Gelation of a balanced diepoxide–diamine resin depends on how many bonds each diamine carries. The gel condition $n_2+2p^2=1$, with $n_2$ the fraction of tertiary nitrogens and $p$ the conversion, treats the two nitrogens of a diamine as independent. This tutorial drops that assumption for a model underfill resin: a hypothetical catalysed system in which a secondary amine hydrogen is assumed to be 2 times as reactive as a primary one.

## Premises and conventions

- Each diamine has two equivalent nitrogens with two hydrogens each. Balance means one epoxide group per amine hydrogen.
- Epoxide groups are equally reactive and independent, and they react with amine hydrogens alone.
- Finite molecules contain no rings.
- The catalyst multiplies all rates by a common factor.

The conversion $p$ is the same for epoxide groups and amine hydrogens. Let $n_0$, $n_1$ and $n_2$ be the fractions of nitrogens with zero, one and two new bonds. Counting bonds gives $n_1+2n_2=2p$. The reactivity ratio $r$ compares one secondary hydrogen with one primary hydrogen.

## Where independence enters

Let $x$ and $y$ be the numbers of new bonds on the two nitrogens of a diamine, and let $f=x+y$. Angle brackets denote averages over diamines.

Enter a diamine through a randomly chosen new bond. A diamine with $f$ bonds is chosen with weight $f$ and offers $f-1$ ways out. Each way out leads to a diepoxide whose other end has reacted with probability $p$. The mean number of further diamines reached is therefore

$$B=p\,\frac{\langle f(f-1)\rangle}{\langle f\rangle}=\frac{\langle f(f-1)\rangle}{4},$$

because $\langle f\rangle=4p$. Gelation occurs at $B=1$.

Now expand $f(f-1)=x(x-1)+y(y-1)+2xy$. Each of the first two terms averages to $2n_2$. With the covariance $C=\langle xy\rangle-\langle x\rangle\langle y\rangle$ and $\langle x\rangle=\langle y\rangle=2p$, the gel condition becomes

$$n_2+2p^2+\frac{C}{2}=1 .$$

Independence of the nitrogens enters at this step: it sets $C=0$ and leaves $n_2+2p^2=1$. Three cases of the independent result follow.

| Ratio $r$ | Tertiary fraction near gelation | Gel point |
|---|---|---|
| $r\to\infty$ | $n_2=p$ | 1/2 |
| $r=1$ | $n_2=p^2$ | 0.5774 |
| $r\to0$ | $n_2=2p-1$ | 0.6180 |

In the last case all primary groups react first, so $n_2=0$ up to $p=1/2$. The condition has no root in that range, and the second stage supplies the gel point.

## The independent result for the model resin

A primary amine has two hydrogens of relative rate 1, and a secondary amine has one hydrogen of relative rate $r=$ 2. Both therefore gain a bond at the same total rate. Let $k$ be the rate constant per primary hydrogen, including the catalyst factor, and $e_p$ the concentration of unreacted epoxide groups. In the reduced time $s$, with $ds=2k\,e_p\,dt$, each nitrogen gains bonds at unit rate until it has two:

$$n_0=e^{-s},\qquad n_1=s\,e^{-s},\qquad n_2=1-(1+s)e^{-s}.$$

The mean number of bonds per nitrogen is $m(s)=2-(2+s)e^{-s}$, and $p=m/2$. Inserting these into $n_2+2p^2=1$ gives

$$2\left[1-\left(1+\frac{s}{2}\right)e^{-s}\right]^2=(1+s)e^{-s}.$$

The root is $s_g=$ 1.320, and the gel point is $p_g=$ 0.5566. Compared with equally reactive hydrogens, the gel point has moved down by 0.0207.

## Dropping the assumption

Let the two nitrogens influence each other: once one of them carries at least one new bond, the rates on the other are multiplied by $1+\varepsilon$. The derivation keeps terms of first order in $\varepsilon$.

**Step 1: the effect of one extra bond.** At time $u$, the coupling adds a bond to the first nitrogen with probability $\varepsilon g_u\,du$, provided that this nitrogen has fewer than two bonds. Here $g_u=1$ if the second nitrogen has a bond at time $u$, and $g_u=0$ otherwise. For negative $\varepsilon$ the same expression counts bonds removed.

An extra bond at time $u$ raises the expected count at the later time $s$ by $(1+s-u)e^{-(s-u)}$ if the nitrogen had no bond, and by $e^{-(s-u)}$ if it had one. Averaging with $n_0(u)$ and $n_1(u)$ gives

$$D(s)=(1+s)e^{-s}=\frac{dm}{ds},$$

which does not depend on $u$. The same average for the probability of being tertiary is $s\,e^{-s}=dn_2/ds$.

**Step 2: the relation between $n_2$ and $p$.** Both $m$ and $n_2$ change as if the reduced time had advanced by $\varepsilon\int_0^s\langle g_u\rangle\,du$. The curve $n_2(p)$ is therefore unchanged to first order, and the correction to the gel point comes from $C$.

**Step 3: the covariance.** Extra bonds can form on either nitrogen, which gives a factor of two:

$$C=2\varepsilon D(s)\int_0^s \mathrm{Cov}(g_u,y_s)\,du .$$

Here $y_s$ is the bond count of the second nitrogen at time $s$. If that nitrogen has no bond at time $u$, its expected count at $s$ is $m(s-u)$. Hence

$$\mathrm{Cov}(g_u,y_s)=n_0(u)\,[m(s)-m(s-u)]=(2+s-u)e^{-s}-(2+s)e^{-s-u}.$$

Integration over $u$ gives $e^{-s}J(s)$, with

$$J(s)=\frac{s^2}{2}+s-2+(2+s)e^{-s}.$$

Since $J(0)=0$ and $J'(s)=(1+s)(1-e^{-s})>0$ for $s>0$, $J$ is positive at every positive $s$. The covariance term in the gel condition is

$$\frac{C}{2}=\varepsilon(1+s)e^{-2s}J(s).$$

**Step 4: the gel point.** Linearise $n_2(p)+2p^2+C/2=1$ about $p_g$. From $dn_2/ds=s\,e^{-s}$ and $dp/ds=(1+s)e^{-s}/2$ it follows that $dn_2/dp=2s/(1+s)$. Therefore

$$\Delta p=-\varepsilon\,\frac{(1+s_g)\,e^{-2s_g}J(s_g)}{\dfrac{2s_g}{1+s_g}+4p_g}.$$

With $\varepsilon<0$, a bond on one nitrogen slows the other. The covariance is then negative, which lowers $B$ at a given conversion, and gelation comes later. With $\varepsilon>0$ the shift is reversed.

## Size in the model underfill

The formula gives $\Delta p/\varepsilon=$ −0.0530. Take an assumed coupling $\varepsilon=$ −0.2, so that a bond on one nitrogen reduces the rates on the other to 80 % of their uncoupled values.

| Quantity | Value |
|---|---|
| Independent gel point $p_g$ | 0.5566 |
| Covariance term $C/2$ | -0.0357 |
| First-order shift $\Delta p$ | 0.0106 |
| Corrected gel point $p_g+\Delta p$ | 0.5672 |

The correction can be checked without expanding in $\varepsilon$. A diamine has nine states $(x,y)$, with $x$ and $y$ each equal to 0, 1 or 2. Solving their linear rate equations at the full coupling and setting $\langle f(f-1)\rangle=4$ gives a gel point of 0.5678. The first-order value differs from it by 6.1 × 10⁻⁴ in conversion.

The first-order gel point $p_g+\Delta p$ is compared with the full nine-state solution over a range of negative couplings $\varepsilon$, with $r=$ 2 held fixed. Both approach the independent value $p_g$ as the coupling vanishes. For stronger coupling the full solution rises above the first-order line, so the linear formula underestimates the delay in gelation.

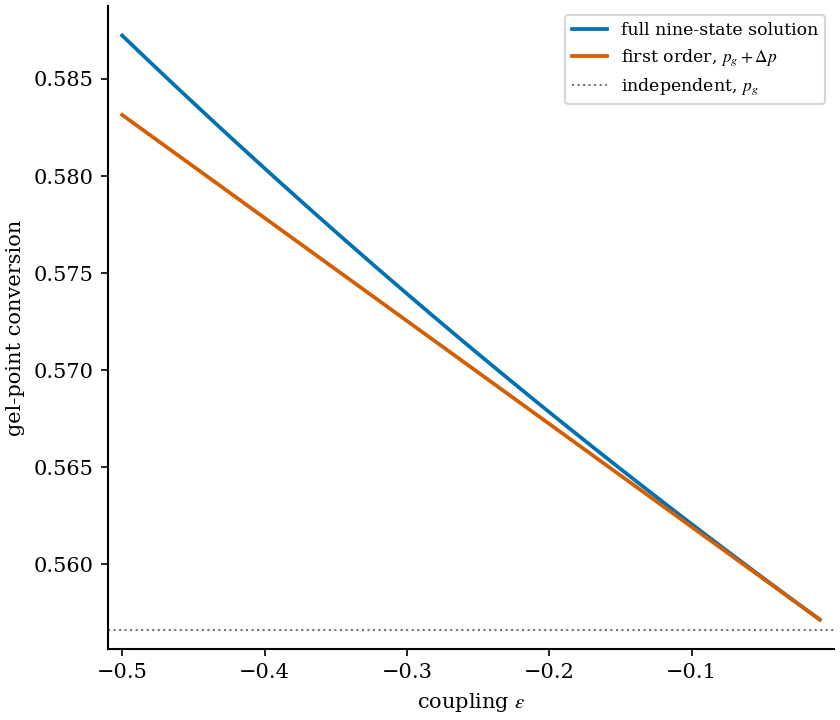

For comparison, raising $r$ from 1 to 2 with independent nitrogens lowers the gel point by 0.0207. The coupling raises it again by an amount equal to 51 % of that reduction. A value of $r$ inferred from the gel point of this model therefore depends on the value taken for $\varepsilon$.